# Averaging over the derivative discontinuity: the Tozer–De Proft relation

## Premises and conventions

Consider nonrelativistic electrons in the Coulomb potential $v(\mathbf r)$ of fixed nuclei, in Hartree atomic units. The wavefunctions are confined to a fixed, bounded, connected region $\Omega$. Every integer electron number $M$ then has a ground state, of energy $E_M$, whether or not the free molecule would bind $M$ electrons. For the system with $N$ electrons, the vertical ionisation energy and electron affinity are

$$
I=E_{N-1}-E_N,\qquad A=E_N-E_{N+1}. \tag{1}
$$

The fundamental gap is $I-A$. A mean electron number, which may be fractional, is written $\mathcal N$. Potentials are spin independent. The derivation starts from three premises.

1. **Convexity.** $E_{M+1}-2E_M+E_{M-1}>0$ for every $M\ge1$.
2. **Closed shell.** The $N$-electron ground state is nondegenerate. Its Kohn–Sham system has a filled highest occupied level H and, above it, an empty lowest unoccupied level L, each nondegenerate apart from spin.
3. **Regularity.** On each side of $\mathcal N=N$ the energy functionals are differentiable, and the ground-state density is that of a Kohn–Sham system filled in order of increasing energy. Its potential, orbitals and levels have one-sided limits as $\mathcal N\to N$.

Superscripts $-$ and $+$ denote the limits from below (electron deficient) and from above (electron abundant).

## The energy at fractional electron number

A state with mean number $\mathcal N$ is an ensemble with probabilities $p_M$ that satisfy $\sum_Mp_M=1$ and $\sum_MMp_M=\mathcal N$. For given probabilities its lowest energy is $\sum_Mp_ME_M$.

Let $\ell(M)$ be the straight line through $(N,E_N)$ and $(N+1,E_{N+1})$. Convexity gives $E_M\ge\ell(M)$ at every integer, so

$$
\sum_Mp_ME_M\ \ge\ \sum_Mp_M\,\ell(M)=\ell(\mathcal N).
$$

For $\mathcal N=N+q$ with $0\le q\le1$, the bound is reached by $p_N=1-q$ and $p_{N+1}=q$. The same argument applies between $N-1$ and $N$. The ground-state energy is therefore piecewise linear:

$$
E(N-q)=E_N+qI,\qquad E(N+q)=E_N-qA. \tag{2}
$$

Its slope $dE/d\mathcal N$ is $-I$ below $N$ and $-A$ above. The density of the minimising ensemble,

$$
n_{N\pm q}(\mathbf r)=(1-q)\,n_N(\mathbf r)+q\,n_{N\pm1}(\mathbf r), \tag{3}
$$

tends to the same function $n_N$ from both sides.

## The jump of the exchange–correlation potential

Let $F[n]$ be the minimum of the kinetic plus interaction energy over ensembles of density $n$, and $T_s[n]$ the minimum of the kinetic energy alone. With the Hartree energy $J[n]$, define $E_{xc}=F-T_s-J$. In terms of normalised spin orbitals $\phi_i$ with occupations $0\le f_i\le1$, the density is $n=\sum_if_i|\phi_i|^2$ and the energy is

$$
E=\sum_if_i\langle\phi_i|-\tfrac12\nabla^2|\phi_i\rangle+\int v\,n\,d^3r+J[n]+E_{xc}[n]. \tag{4}
$$

Stationarity with respect to the orbitals gives the Kohn–Sham equations

$$
\hat h\phi_i=\varepsilon_i\phi_i,\qquad \hat h=-\tfrac12\nabla^2+v_s,\qquad v_s=v+v_J+v_{xc}, \tag{5}
$$

where $v_J=\delta J/\delta n$ and $v_{xc}=\delta E_{xc}/\delta n$. These derivatives include variations that change the electron number, so $v_{xc}$ contains no free additive constant.

Differentiate Eq. (4) with respect to one occupation $f_k$, letting the orbitals relax. The explicit dependence on $f_k$ contributes $\langle\phi_k|\hat h|\phi_k\rangle=\varepsilon_k$. The change of each orbital contributes $f_j\langle\partial\phi_j/\partial f_k|\hat h|\phi_j\rangle$ plus its complex conjugate. By Eq. (5),

$$
\frac{\partial E}{\partial f_k}=\varepsilon_k+\sum_jf_j\,\varepsilon_j\,\frac{\partial}{\partial f_k}\langle\phi_j|\phi_j\rangle=\varepsilon_k, \tag{6}
$$

because the norms are fixed. This is Janak's theorem, and its proof holds for any differentiable $E_{xc}$.

Just below $N$ the level whose occupation changes is H, and just above $N$ it is L. Comparison of Eq. (6) with the slopes of Eq. (2) gives

$$
\varepsilon_{\rm H}^-=-I,\qquad \varepsilon_{\rm L}^+=-A. \tag{7}
$$

These two eigenvalues belong to different potentials, $v_s^-$ and $v_s^+$. By Eq. (3), both potentials have the ground-state density $n_N$. The Hohenberg–Kohn theorem, applied to noninteracting electrons with a nondegenerate ground state, then requires them to differ by a constant. Since $v$ is fixed and $v_J$ is continuous in the density, the constant lies in $v_{xc}$:

$$
v_{xc}^+(\mathbf r)-v_{xc}^-(\mathbf r)=\Delta. \tag{8}
$$

The constant $\Delta$ is the derivative discontinuity. Adding a constant to the potential leaves the orbitals unchanged and shifts every level by that constant, so $\varepsilon_i^+=\varepsilon_i^-+\Delta$. The two remaining frontier eigenvalues follow from Eq. (7):

$$
\varepsilon_{\rm H}^+=-I+\Delta,\qquad \varepsilon_{\rm L}^-=-A-\Delta. \tag{9}
$$

The Kohn–Sham gap $\varepsilon_g=\varepsilon_{\rm L}^\pm-\varepsilon_{\rm H}^\pm$ is the same on both sides, and

$$
I-A=\varepsilon_g+\Delta. \tag{10}
$$

## A semilocal potential and the averaging premise

A tilde marks the quantities of a semilocal functional. A generalised gradient approximation (GGA), such as that of Perdew, Burke and Ernzerhof (PBE), has the form

$$
\tilde E_{xc}[n]=\int e(n,\nabla n)\,d^3r,
$$

with $e$ taken to be smooth for $n>0$. Varying $n$ in the interior of $\Omega$ and integrating the gradient term by parts gives

$$
\tilde v_{xc}=\frac{\partial e}{\partial n}-\nabla\cdot\frac{\partial e}{\partial\nabla n}. \tag{11}
$$

At a point where $n>0$, this is a continuous function of $n$ and its first and second derivatives. Suppose that these vary continuously as $\mathcal N$ passes through $N$. Then $\tilde v_{xc}$ has the same limit from both sides: it has no jump.

If $\Delta\ne0$, one potential cannot equal both $v_{xc}^-$ and $v_{xc}^+$. By the triangle inequality it differs at each point from at least one of them by $|\Delta|/2$ or more, and their mean attains this bound. Continuity does not force the semilocal potential to be that mean, so a further premise is needed.

4. **Averaging.** At the density $n_N$, the semilocal potential is the mean of the two limits:

$$
\tilde v_{xc}=\tfrac12\left(v_{xc}^-+v_{xc}^+\right)=v_{xc}^-+\frac\Delta2=v_{xc}^+-\frac\Delta2. \tag{12}
$$

## The Tozer–De Proft relation

Under Eq. (12) the semilocal Kohn–Sham potential built from $n_N$ differs from $v_s^\pm$ by a constant. It has the same orbitals and returns the density $n_N$, which is thus a self-consistent solution. The levels of this solution lie $\Delta/2$ above the $\varepsilon_i^-$ and $\Delta/2$ below the $\varepsilon_i^+$. From Eq. (7),

$$
\tilde\varepsilon_{\rm H}=-I+\frac\Delta2,\qquad \tilde\varepsilon_{\rm L}=-A-\frac\Delta2. \tag{13}
$$

For $\Delta>0$, the value $-\tilde\varepsilon_{\rm H}$ underestimates $I$ by $\Delta/2$, and $-\tilde\varepsilon_{\rm L}$ overestimates $A$ by the same amount. The difference of the two levels is $\varepsilon_g$, which falls short of the fundamental gap by $\Delta$.

The first of Eqs. (13) determines the discontinuity:

$$
\boxed{\Delta=2\left(I+\tilde\varepsilon_{\rm H}\right).} \tag{14}
$$

In the sum of Eqs. (13) the discontinuity cancels, leaving $\tilde\varepsilon_{\rm H}+\tilde\varepsilon_{\rm L}=-(I+A)$. Solving for the affinity gives the Tozer–De Proft relation,

$$
\boxed{A=-\left(\tilde\varepsilon_{\rm H}+\tilde\varepsilon_{\rm L}\right)-I.} \tag{15}
$$

With the convention $\eta=(I-A)/2$ for the chemical hardness, it is equivalent to

$$
\eta=\frac{\tilde\varepsilon_{\rm L}-\tilde\varepsilon_{\rm H}}{2}+\tilde\varepsilon_{\rm H}+I. \tag{16}
$$

Equations (14)–(16) hold under premises 1–4. They require two eigenvalues of the $N$-electron system and the ionisation energy, and no calculation on the $(N+1)$-electron system.

## A model that satisfies the averaging premise

Take two equivalent sites with zero site energy, hopping matrix element $-t<0$ and on-site repulsion $U>0$, and let $N=2$. One electron in the bonding orbital has $E_1=-t$. Three electrons leave one mobile hole and one doubly occupied site, so $E_3=U-t$. For two electrons, the covalent and symmetric ionic singlets have energies $0$ and $U$ and are coupled by $-2t$. The lower root of $E(E-U)=4t^2$ is

$$
E_2=\tfrac12\left(U-\sqrt{U^2+16t^2}\right).
$$

By symmetry, $u=v_J+v_{xc}$ is equal on the two sites, so $u=d(F-T_s)/d\mathcal N$. Here $F=E(\mathcal N)$, while $T_s$ has slope $-t$ below $\mathcal N=2$ and $+t$ above. Hence

$$
u^-=E_2-E_1+t=E_2+2t,\qquad u^+=E_3-E_2-t=U-2t-E_2.
$$

The jump is $\Delta=\sqrt{U^2+16t^2}-4t$ and the mean is $U/2$.

Now approximate $J+E_{xc}$ by the local functional $\tfrac14U(n_1^2+n_2^2)$ of the site occupations. Its potential on site $a$ is $Un_a/2$, which equals the mean $U/2$ at $n_a=1$. The averaging premise is thus satisfied for every $U/t$. The levels are $\tilde\varepsilon_{\rm H}=U/2-t$ and $\tilde\varepsilon_{\rm L}=U/2+t$, and $I=-t-E_2$. Equation (15) gives $A=E_2+t-U$, which is $E_2-E_3$, as Eq. (1) requires.

## Connection with the delocalisation error

Assume in this section that the semilocal energy passes through $E_{N-1}$, $E_N$ and $E_{N+1}$ and is quadratic in each interval, with second derivatives $\kappa_-$ and $\kappa_+$:

$$
\begin{aligned}
\tilde E(N-q)&=E_N+qI-\tfrac12\kappa_-\,q(1-q),\\
\tilde E(N+q)&=E_N-qA-\tfrac12\kappa_+\,q(1-q).
\end{aligned} \tag{17}
$$

By Eq. (6), the slopes with respect to $\mathcal N$ at $q=0$ are the frontier levels:

$$
\tilde\varepsilon_{\rm H}=-I+\frac{\kappa_-}2,\qquad \tilde\varepsilon_{\rm L}=-A-\frac{\kappa_+}2.
$$

These agree with Eq. (13) when $\kappa_-=\kappa_+=\Delta$. The discontinuity missing from the potential then appears as the curvature of the energy.

Let two infinitely separated copies of the system share one hole, with fractions $q$ and $1-q$. Equation (17) gives

$$
\tilde E(N-q)+\tilde E(N-1+q)=E_N+E_{N-1}-\Delta\,q(1-q). \tag{18}
$$

The same sum formed from Eq. (2) is independent of $q$. For $\Delta>0$ the semilocal functional instead favours the evenly shared hole, $q=1/2$, by $\Delta/4$. This spurious lowering is the delocalisation error.

## Departures from the averaging premise

Let the self-consistent semilocal Kohn–Sham potential be $v_s^-+\Delta/2+w(\mathbf r)$, where $w$ includes any change in the Hartree potential. Switch on $\lambda w$ from $\lambda=0$ to $1$, and suppose that the levels H and L stay nondegenerate apart from spin. By the Hellmann–Feynman theorem they move from the values of Eq. (13) by

$$
\delta_i=\int_0^1d\lambda\int w(\mathbf r)\,|\phi_i(\mathbf r;\lambda)|^2\,d^3r,\qquad i={\rm H},{\rm L}. \tag{19}
$$

If the ionisation energy is supplied as $I+\delta_I$, Eqs. (14) and (15) return estimates with the errors

$$
\Delta_{\rm est}-\Delta=2(\delta_{\rm H}+\delta_I),\qquad A_{\rm est}-A=-(\delta_{\rm H}+\delta_{\rm L}+\delta_I). \tag{20}
$$

Suppose that $|w|\le w_0$ in a subregion of $\Omega$, that $|w|\le w_1$ outside it, and that orbital $i$ has at most the weight $s_i$ outside it for all $\lambda$. Equation (19) then gives $|\delta_i|\le w_0+s_iw_1$. 

## Numerical illustration: a model of H₂O in PBE

Take a closed-shell model with $N=10$ that stands for a PBE calculation on the process gas H₂O. Its assumed parameters are $\tilde\varepsilon_{\rm H}=$ −7.0 eV, $\tilde\varepsilon_{\rm L}=$ −1.0 eV and $I=$ 12.5 eV, and premises 1–4 are taken to hold. The results are those of this model, not properties of the real molecule.

Equation (14) gives $\Delta=$ 11.0 eV, and Eq. (15) gives $A=$ -4.5 eV. Equations (7), (9) and (13) place the frontier levels as follows.

| Potential | Level H (eV) | Level L (eV) |
|---|---|---|
| Electron deficient, $v_{xc}^-$ | -12.5 | -6.5 |
| Semilocal mean, $\tilde v_{xc}$ | -7.0 | -1.0 |
| Electron abundant, $v_{xc}^+$ | -1.5 | 4.5 |

Each row has the Kohn–Sham gap $\varepsilon_g=$ 6.0 eV. The fundamental gap is $I-A=$ 17.0 eV, and the hardness is $\eta=$ 8.50 eV. With the quadratic energy of Eq. (17), a hole shared evenly between two distant copies lies too low by $\Delta/4=$ 2.75 eV.

The energy of a single copy, measured from $E_N$, is plotted against $\mathcal N-N$ for $I=$ 12.5 eV, $A=$ -4.5 eV and $\kappa_-=\kappa_+=\Delta=$ 11.0 eV. The semilocal parabolas of Eq. (17) meet the straight segments of Eq. (2) at the integers and sag below them in between. Their tangents at $N$, with slopes $\tilde\varepsilon_{\rm H}$ on the left and $\tilde\varepsilon_{\rm L}$ on the right, end $\Delta/2$ below $E_{N-1}$ and $E_{N+1}$, and the right tangent falls although $E_{N+1}$ lies above $E_N$.

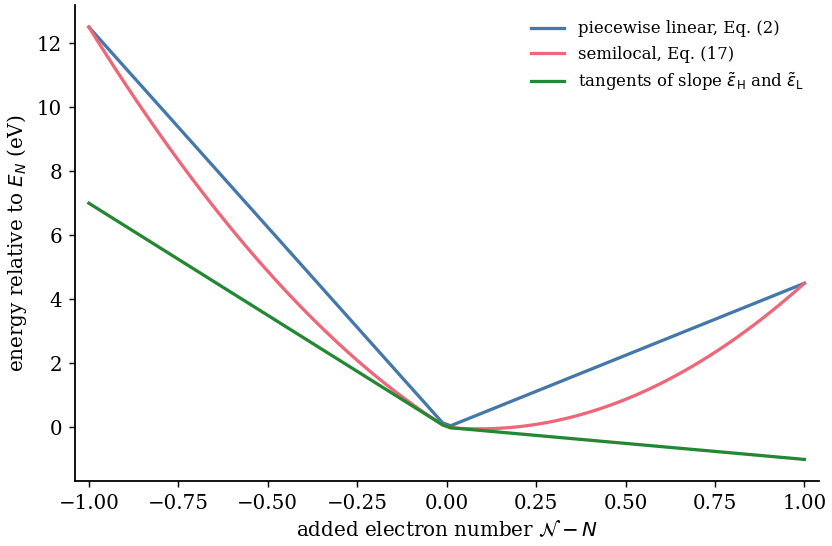

The semilocal level L is negative, so reading $-\tilde\varepsilon_{\rm L}$ as the affinity would predict a bound extra electron. Subtracting $\Delta/2=$ 5.5 eV reverses the sign: the model's anion lies 4.5 eV above the neutral system. This negative affinity belongs to an anion confined to $\Omega$, since without confinement the added electron could recede to infinity at no cost in energy. For a region in which $A\ge0$, Eq. (20) shows that the same three inputs would imply $\delta_{\rm H}+\delta_{\rm L}+\delta_I\ge$ 4.5 eV.